Fresnel reflectivity tail of a sharp surface

STATEMENT

A plane wave in vacuum meets the flat, abrupt surface of a uniform, nonabsorbing metal with electron density ρ. Let q be the wavevector transfer along the surface normal, r_e the classical electron radius, and q_c the critical wavevector transfer, given by

q_c² = 16π r_e ρ.

For the electric field perpendicular to the plane of incidence (s polarisation), the reflectivity at q > q_c is

R = [(q − √(q² − q_c²)) / (q + √(q² − q_c²))]².   (1)

As q_c/q → 0, it approaches

R_tail = (q_c/(2q))⁴ = 16π² r_e² ρ²/q⁴,   (2)

in the sense that R/R_tail → 1. The first correction is

R/R_tail = 1 + (q_c/q)² + (7/8)(q_c/q)⁴ + …   (3)

For the magnetic field perpendicular to the plane of incidence (p polarisation), the limiting form at a fixed glancing angle α carries the additional factor cos²(2α).

CONVENTIONS AND PREMISES

The z axis points from the vacuum into the metal. Vacuum fills z < 0, metal fills z > 0, and the plane of incidence is the xz plane. Fields vary in time as exp(−iωt). The vacuum wavelength is λ, and k = 2π/λ = ω/c. The glancing angle α is measured from the surface, so the incident wavevector has components

k_x = k cos α,   k_z = k sin α.

Specular reflection reverses k_z and preserves k_x. The magnitude of the wavevector transfer is therefore

q = 2k_z = 2k sin α = (4π/λ) sin α.

The premises are:

(a) ρ is real, constant for z > 0 and zero for z < 0. The surface has no roughness and no transition layer.
(b) The electrons respond linearly to the macroscopic electric field as free, undamped, nonrelativistic charges.
(c) The magnetic permeability is that of vacuum on both sides.
(d) No wave returns from the depth of the metal. For a film, this means that its lower boundary is left out of the model.

Reflectivity means the reflected energy flux through the surface divided by the incident flux. Both waves travel in vacuum at the same glancing angle, so this ratio is R = |r|², where r is the ratio of their amplitudes.

PROOF

Step 1. Permittivity.
An electron with charge −e and mass m_e has a displacement s that obeys

m_e d²s/dt² = −eE.

At frequency ω the second derivative is −ω²s, which gives s = eE/(m_e ω²). The polarisation is the dipole moment per volume:

P = −eρs = −ρe²E/(m_e ω²).

From ε₀εE = ε₀E + P, the relative permittivity is

ε = 1 − ρe²/(ε₀ m_e ω²).

With r_e = e²/(4πε₀ m_e c²) and ω = ck this becomes

ε = 1 − 4π r_e ρ/k².   (4)

Step 2. Wave equation.
In s polarisation the electric field points along y and has the form E(z) exp(ik_x x). The factor exp(ik_x x) is the same on both sides because the surface is uniform along x. The field does not depend on y, so its divergence vanishes. Maxwell's equations then reduce to

d²E/dz² + (εk² − k_x²)E = 0.   (5)

In vacuum the bracket is k² − k² cos² α = k_z² = q²/4. In the metal, equation (4) lowers it by 4π r_e ρ. Calling the metal value k_m²,

k_m² = q²/4 − 4π r_e ρ = (q² − q_c²)/4,   q_c² = 16π r_e ρ.   (6)

The wavelength has dropped out: at given q, the density alone fixes k_m.

For q > q_c, k_m is real. Premise (d) selects the positive root, which carries energy into the metal. For q < q_c, the decaying solution has k_m = iκ with κ > 0. This sign change of k_m² identifies q_c as the critical value.

Step 3. Matching at the surface.
The tangential electric field is continuous, so E is continuous at z = 0. The tangential magnetic field is proportional to dE/dz, with the same factor on both sides by premise (c). Hence dE/dz is continuous too.

For an incident wave of unit amplitude,

E = exp(ik_z z) + r exp(−ik_z z)   for z < 0,
E = t exp(ik_m z)   for z > 0.

The two continuity conditions are

1 + r = t,
k_z(1 − r) = k_m t.

Substituting the first into the second gives k_z − k_m = r(k_z + k_m), and therefore

r = (k_z − k_m)/(k_z + k_m),   t = 2k_z/(k_z + k_m).   (7)

Inserting k_z = q/2 and k_m = ½√(q² − q_c²) and squaring r gives equation (1). For q < q_c, the numbers k_z − iκ and k_z + iκ have equal magnitude, so R = 1: reflection is total.

Step 4. Removing the small difference.
For q > q_c define

u = q_c/q,   w = √(1 − u²).

Both lie between 0 and 1, and equation (7) reads r = (1 − w)/(1 + w). Its numerator tends to zero with u. Since (1 − w)(1 + w) = 1 − w² = u², the numerator equals u²/(1 + w). Thus

r = u²/(1 + w)²,   R = u⁴/(1 + w)⁴.   (8)

No approximation has entered this form.

Step 5. The limit.
Division of equation (8) by u⁴/16 gives

R/(u/2)⁴ = [2/(1 + w)]⁴.   (9)

As u → 0, w → 1 and the right side tends to 1. This proves R_tail = (q_c/(2q))⁴.

The limit can be taken at fixed q by lowering ρ, or at fixed ρ by raising q. In the second case k must be large enough to satisfy q ≤ 2k, because sin α cannot exceed 1.

Step 6. Electron density.
Substitution of q_c² = 16π r_e ρ gives

(q_c/(2q))⁴ = (q_c²)²/(16q⁴) = (16π r_e ρ)²/(16q⁴) = 16π² r_e² ρ²/q⁴.

This is equation (2), and the proof for s polarisation is complete.

SIZE AND SIGN OF THE CORRECTION

For q > q_c, w is smaller than 1, so the right side of equation (9) exceeds 1. The tail formula therefore lies below the Fresnel reflectivity throughout this range.

To find the first terms of the difference, expand the root:

w = 1 − u²/2 − u⁴/8 − …

Then

2/(1 + w) = 1/(1 − u²/4 − u⁴/16 − …) = 1 + u²/4 + u⁴/8 + …

In the fourth power, the coefficient of u² is 4 × 1/4 = 1. The coefficient of u⁴ is 4 × 1/8 + 6 × 1/16 = 7/8. This proves equation (3).

There is also a closed form. Equation (7) gives t = 2/(1 + w), while the first matching condition gives t = 1 + r. Hence

R = R_tail t⁴ = R_tail (1 + √R)⁴,   q > q_c.   (10)

The ratio R/R_tail is thus the fourth power of the field amplitude at the surface, relative to the incident amplitude.

Equation (10) turns a tolerance into a lower bound on q. Let the allowed relative excess be η, with 0 < η < 15, and set T = (1 + η)^(1/4). At the bound, r = T − 1. From r = (1 − w)/(1 + w) follows w = (1 − r)/(1 + r), and hence

u² = 1 − w² = 4r/(1 + r)².   (11)

The condition R/R_tail ≤ 1 + η is therefore

q/q_c ≥ T/(2√(T − 1)).   (12)

The direction of the inequality follows from equation (9): when q rises, u falls, w rises and the excess falls.

ORIGIN OF THE FOURTH POWER

A second derivation of the amplitude shows where the powers of q arise. Write V = 4π r_e ρ = k_z² − k_m². Inside the metal, equation (5) is d²E/dz² + k_z²E = VE. Multiplication by exp(ik_z z) makes the left side a total derivative:

d/dz [exp(ik_z z)(dE/dz − ik_z E)] = V exp(ik_z z) E.

Integrate from the surface to a depth L. At z = 0, continuity allows the vacuum field to be used, and the square bracket equals

ik_z(1 − r) − ik_z(1 + r) = −2ik_z r.

At z = L, with E = t exp(ik_m z), it equals

i(k_m − k_z) t exp[i(k_z + k_m)L].

The integral on the right is

Vt {exp[i(k_z + k_m)L] − 1}/[i(k_z + k_m)].

Because V = (k_z − k_m)(k_z + k_m), the two terms that contain L are equal and cancel. What remains is

r = [1/(2k_z)] × [1/(k_z + k_m)] × Vt.   (13)

The first factor, 1/(2k_z) = 1/q, multiplies the contribution of every thin sheet of metal. The second comes from adding the sheets with their phases, and it tends to 1/q as k_m → k_z. In the same limit t → 1, so

r → V/q² = 4π r_e ρ/q².

The amplitude thus falls as q⁻² and the reflectivity as q⁻⁴, with the coefficient of equation (2).

THE OTHER POLARISATION

In p polarisation the magnetic field H points along y. Within each uniform medium it obeys the same wave equation, so k_z and k_m are unchanged. The continuous quantities are now H and (1/ε)dH/dz, the latter being proportional to the tangential electric field. For the ratio r_p of reflected to incident magnetic amplitude, the conditions are

1 + r_p = t_p,
k_z(1 − r_p) = (k_m/ε)t_p,

with the solution

r_p = (εk_z − k_m)/(εk_z + k_m).

Equation (4) and q = 2k sin α give ε = 1 − q_c²/(4k²) = 1 − u² sin² α. Since k_m/k_z = w,

r_p = (1 − w − u² sin² α)/(1 + w − u² sin² α).

Divide by u² and use (1 − w)/u² = 1/(1 + w). At fixed α and u → 0, the numerator tends to ½ − sin² α = ½ cos(2α), and the denominator tends to 2. Hence

r_p/u² → cos(2α)/4,   R_p/R_tail → cos²(2α).   (14)

At α = π/4 this limiting ratio is zero. As α → 0 the factor tends to 1, and the two polarisations share the tail of equation (2).

DENSITY FROM A REFLECTIVITY VALUE

Solving equation (2) for the density gives the tail estimate

ρ_tail = q²√R/(4π r_e).   (15)

If R is the full s-polarised reflectivity at q > q_c, equation (11) with r = √R gives q_c² = 4q²√R/(1 + √R)². Division by 16π r_e yields

ρ = q²√R/[4π r_e (1 + √R)²].   (16)

The tail estimate is therefore too large by the factor (1 + √R)². Equation (16) removes this bias under the premises stated above.

NUMERICAL ILLUSTRATION: A SMOOTH MODEL METAL FILM

Take a smooth model metal film with an assumed electron density ρ = 4500 nm⁻³. Its lower boundary is left out, as in premise (d). The wavevector transfer is q = 3 nm⁻¹, the wavelength is λ = 0.15 nm, and the wave is s polarised.

The classical electron radius is r_e = 2.82 × 10⁻⁶ nm. The critical wavevector transfer follows as

q_c = √(16π r_e ρ) = 0.798 nm⁻¹,

so that q/q_c = 3.76. The tail formula gives

R_tail = 16π² r_e² ρ²/q⁴ = 3.13 × 10⁻⁴.

The full expression (1) gives R = 3.37 × 10⁻⁴, which is 7.55 percent above the tail value. The first correction term alone, (q_c/q)², predicts an excess of 7.08 percent.

The wavevector transfer q is varied in the figure at the fixed density ρ = 4500 nm⁻³, with the s-polarised reflectivity and the tail formula drawn on logarithmic axes. Reflection is total below q_c; above it, the full reflectivity falls steeply and approaches the straight line of the tail from above.

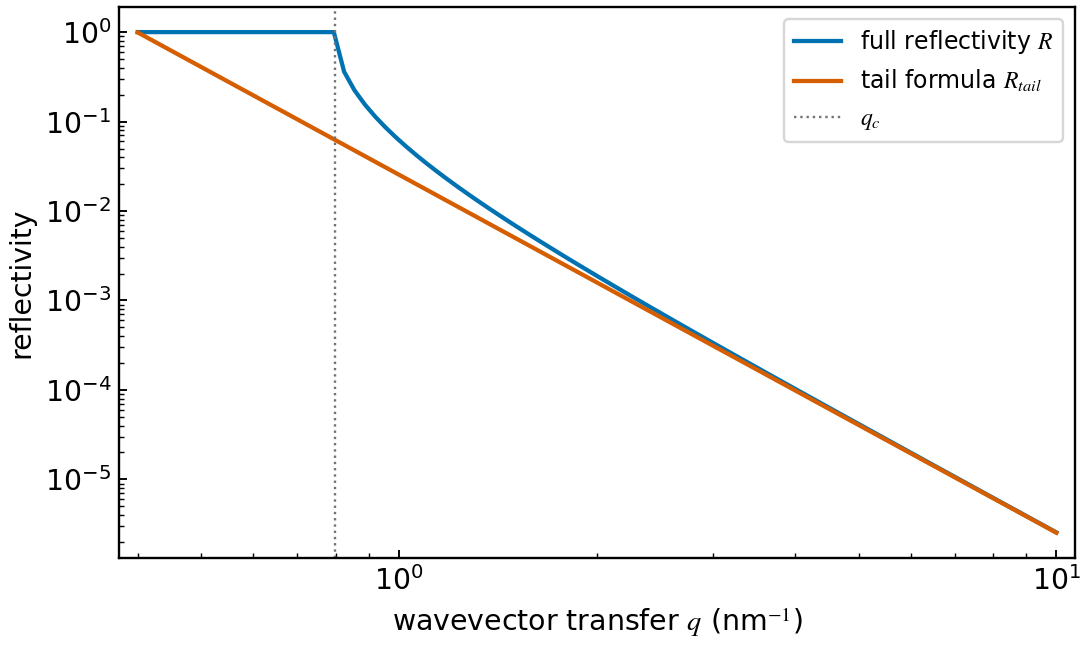

If the full value of R is inserted into the tail estimate (15), the result is ρ_tail = 4670 nm⁻³. Equation (16) returns the assumed density.

For a relative tolerance η = 0.01, equation (12) requires q ≥ 8.02 nm⁻¹ in this model. The chosen q lies below that bound, so the tail formula alone does not meet this tolerance.

The glancing angle is α = arcsin[qλ/(4π)] = 2.05 degrees. The limiting polarisation factor at this angle is cos²(2α) = 0.9949.